## Growth-rate suppression by phosphorus site blocking

Phosphorus that stays on a growing silicon surface occupies sites that silane needs. The suppression follows from four quantities: the phosphine flux $F$, the supply coefficient $s$ (an area), the phosphorus coverage $\theta$ (the fraction of sites occupied by phosphorus) and the second-order loss constant $k_d$.

**Conventions.** The product $a\equiv sF$ is the number of phosphorus atoms supplied per site and unit time on a bare surface. The constant $k_d$ counts phosphorus *atoms* lost per site and unit time on a fully covered surface. One P$_2$ molecule carries two atoms, so the number of desorption events per site and unit time is $k_d/2$ at full coverage. $R$ is the growth rate, and $R_0$ is its value at $F=0$ with the same temperature and silane flux.

**Common premises.**

- Phosphine and silane each need two free sites to adsorb. Each adsorbed phosphine leaves one phosphorus atom on one site, and the second site is released at once.
- Phosphorus is the one lasting blocker. Hydrogen and silicon fragments free their sites at once.
- Phosphorus leaves as P$_2$. Its incorporation into the crystal and its other losses are set to zero in the surface balance.
- Every adsorbed silane contributes the same amount of silicon to growth.
- $s$, $F$ and $k_d$ are positive and independent of coverage and time.

The result is

$$\boxed{\frac{R}{R_0}=\frac{1}{\left(1+\sqrt{sF/k_d}\right)^2}}$$

### First derivation: integrating the coverage equation

Let the surface be large and its occupations uncorrelated. Two chosen sites are then both free with probability $(1-\theta)^2$ and both occupied by phosphorus with probability $\theta^2$. Supply and loss give

$$\frac{d\theta}{dt}=a(1-\theta)^2-k_d\theta^2 .$$

Introduce the ratio of occupied to free sites, $u=\theta/(1-\theta)$. Then

$$\theta=\frac{u}{1+u},\qquad 1-\theta=\frac{1}{1+u},\qquad \frac{d\theta}{dt}=\frac{1}{(1+u)^2}\frac{du}{dt}.$$

Each term of the coverage equation contains the factor $(1+u)^{-2}$. Cancelling it leaves

$$\frac{du}{dt}=a-k_du^2 .$$

Phosphine is switched on at $t=0$ over a bare surface, so $u(0)=0$. Separation of variables gives

$$t=\int_0^u\frac{du'}{a-k_du'^2}
=\frac{1}{\sqrt{ak_d}}\,\operatorname{artanh}\!\left(u\sqrt{\frac{k_d}{a}}\right),$$

and hence

$$u(t)=\sqrt{\frac{a}{k_d}}\,\tanh\!\left(\sqrt{ak_d}\,t\right).$$

Silane adsorption is proportional to the probability that two sites are free. Therefore

$$\frac{R(t)}{R_0}=(1-\theta)^2=\frac{1}{[1+u(t)]^2}.$$

As $t\to\infty$ the hyperbolic tangent tends to 1 and $u\to\sqrt{a/k_d}$. With $a=sF$ this is the stated result. Since $1-\tanh x=2/(e^{2x}+1)$, the late approach to the limit is exponential with time constant $\tau=1/(2\sqrt{ak_d})$.

### Second derivation: random events on a finite surface

Now take a patch of $N\ge2$ sites with an integer number $n$ of phosphorus atoms and $E=N-n$ free sites. Surface diffusion mixes the patch between events, so that all arrangements with the same $n$ are equally probable. A chosen pair of sites is then free with probability $E(E-1)/[N(N-1)]$. The events and their rates are

$$n\to n+1:\quad w_+=\frac{aE(E-1)}{N-1},$$

$$n\to n-2:\quad w_-=\frac{k_d}{2}\,\frac{n(n-1)}{N-1}.$$

Angle brackets denote an average over a stationary distribution of this process. The mean growth rate obeys

$$\frac{R}{R_0}=\frac{\langle E(E-1)\rangle}{N(N-1)} .$$

The fluctuations of $n$ have to be controlled before this average can be evaluated. Define

$$\sigma=\sqrt a+\sqrt{k_d},\qquad Y=\sqrt a\,E-\sqrt{k_d}\,n .$$

A phosphine event changes $Y$ by $-\sigma$, and a P$_2$ event changes it by $+2\sigma$. In a stationary state the mean rate of change of $Y^2$ is zero:

$$\left\langle w_+\left[(Y-\sigma)^2-Y^2\right]+w_-\left[(Y+2\sigma)^2-Y^2\right]\right\rangle=0 .$$

Expanding the squares and dividing by $\sigma$ gives

$$2\langle Y(w_+-2w_-)\rangle=\sigma\langle w_++4w_-\rangle .$$

The difference of the rates can be factored with a remainder:

$$w_+-2w_-=\frac{Y\left(\sqrt a\,E+\sqrt{k_d}\,n\right)-aE+k_dn}{N-1}.$$

Substitution yields

$$\frac{2\left\langle Y^2\left(\sqrt a\,E+\sqrt{k_d}\,n\right)\right\rangle}{N-1}
=\sigma\langle w_++4w_-\rangle+\frac{2\langle Y(aE-k_dn)\rangle}{N-1}.$$

Let $m$ and $M$ be the smaller and the larger of $\sqrt a$ and $\sqrt{k_d}$. Because $E+n=N$, four bounds hold:

- $\sqrt a\,E+\sqrt{k_d}\,n\ge mN$
- $|Y|\le MN$
- $|aE-k_dn|\le M^2N$
- $w_++4w_-\le aE+2k_dn\le2M^2N$

The last line uses $E(E-1)/(N-1)\le E$ and the same inequality for $n$. Inserting the bounds gives

$$\frac{2mN}{N-1}\langle Y^2\rangle\le2\sigma M^2N+\frac{2M^3N^2}{N-1}.$$

Multiplication by $(N-1)/(2mN)$, followed by $N-1\le N$ and division by $N^2$, leads to

$$\left\langle\left(\frac YN\right)^2\right\rangle\le\frac{M^2(\sigma+M)}{mN}.$$

The right side vanishes as $N\to\infty$. Since $n=N-E$, the definition of $Y$ can be written $Y=\sigma E-\sqrt{k_d}\,N$, so that

$$\frac EN-\frac{\sqrt{k_d}}{\sigma}=\frac{Y}{\sigma N}.$$

The free fraction $E/N$ therefore converges in mean square to $\sqrt{k_d}/\sigma$. It lies between 0 and 1, so the mean of its square converges as well, and

$$\frac{R}{R_0}\to\frac{k_d}{\sigma^2}
=\frac{k_d}{\left(\sqrt a+\sqrt{k_d}\right)^2}
=\frac{1}{\left(1+\sqrt{sF/k_d}\right)^2}.$$

### A model at two temperatures

Consider a model of low-pressure growth with phosphine flux $F=$ 10¹⁶ cm$^{-2}$ s$^{-1}$ and an assumed supply coefficient $s=$ 5 × 10⁻¹⁷ cm$^2$, the same at both temperatures. The loss constant is $k_d=\nu\exp[-E_d/(k_BT)]$, with assumed prefactor $\nu=$ 10¹³ s$^{-1}$ and assumed energy $E_d=$ 2.6 eV. The supply rate per bare site is $sF=$ 0.500 s$^{-1}$.

| Quantity | 700 °C | 750 °C |
|---|---:|---:|
| $k_d$ (s$^{-1}$) | 0.343 | 1.56 |
| $sF/k_d$ | 1.46 | 0.321 |
| Stationary $\theta$ | 0.547 | 0.362 |
| Stationary $R/R_0$ | 0.205 | 0.408 |
| $\tau$ (s) | 1.21 | 0.566 |

In this model, heating from 700 °C to 750 °C multiplies $k_d$ by 4.55. The faster P$_2$ desorption lowers the phosphorus coverage and raises $R/R_0$.

Setting $R/R_0=1/2$ in the result gives the flux that halves the growth rate:

$$F_{1/2}=\left(\sqrt2-1\right)^2\frac{k_d}{s}.$$

At 750 °C the model value is 5.35 × 10¹⁵ cm$^{-2}$ s$^{-1}$.

Setting $R/R_0=1/2$ selects the point where each curve of stationary $R/R_0$ against $F$ meets the horizontal line, here for 700 °C and 750 °C with $s=$ 5 × 10⁻¹⁷ cm$^2$, $\nu=$ 10¹³ s$^{-1}$ and $E_d=$ 2.6 eV held fixed. The 750 °C curve crosses at the marked $F_{1/2}$, while the 700 °C curve, which lies lower throughout, crosses at a smaller flux.

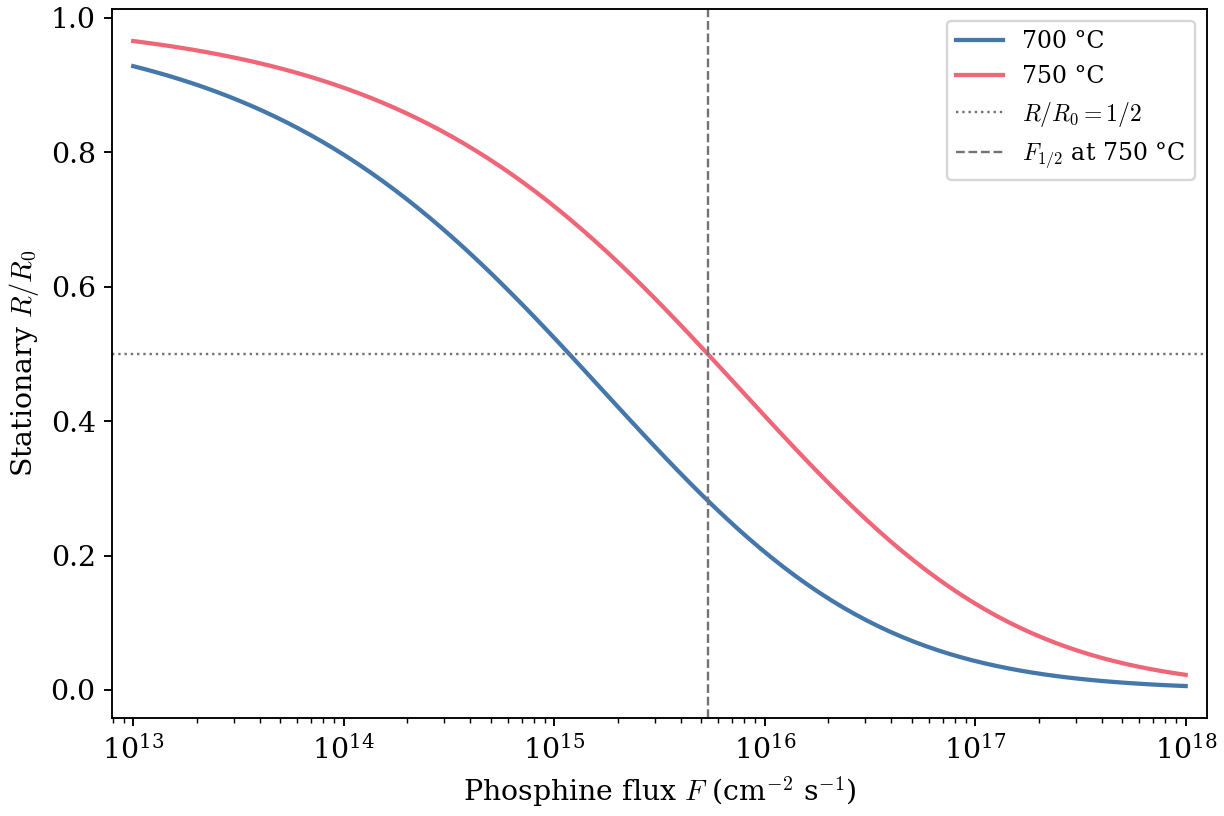

The finite-surface process can also be solved numerically for its stationary distribution. With the 750 °C parameters, $R/R_0$ is 0.4050 for $N=$ 40 and 0.4064 for $N=$ 80. The limiting formula gives 0.4077, and the larger patch lies closer to it.

### What each route assumes

Both routes use the common premises listed at the start. They differ in how they treat correlations and time.

**The coverage equation** assumes a continuous coverage and uncorrelated occupations, which turn pair probabilities into $(1-\theta)^2$ and $\theta^2$. It starts from a bare surface. The steady state is not assumed, because it emerges as the long-time limit of the integrated solution.

**The random-event derivation** assumes Markovian events, complete mixing between them and a stationary distribution. It keeps the discrete atom number and the removal of atoms in pairs. The factorized pair probability is not assumed, because the bound on $\langle Y^2\rangle$ proves it in the limit $N\to\infty$.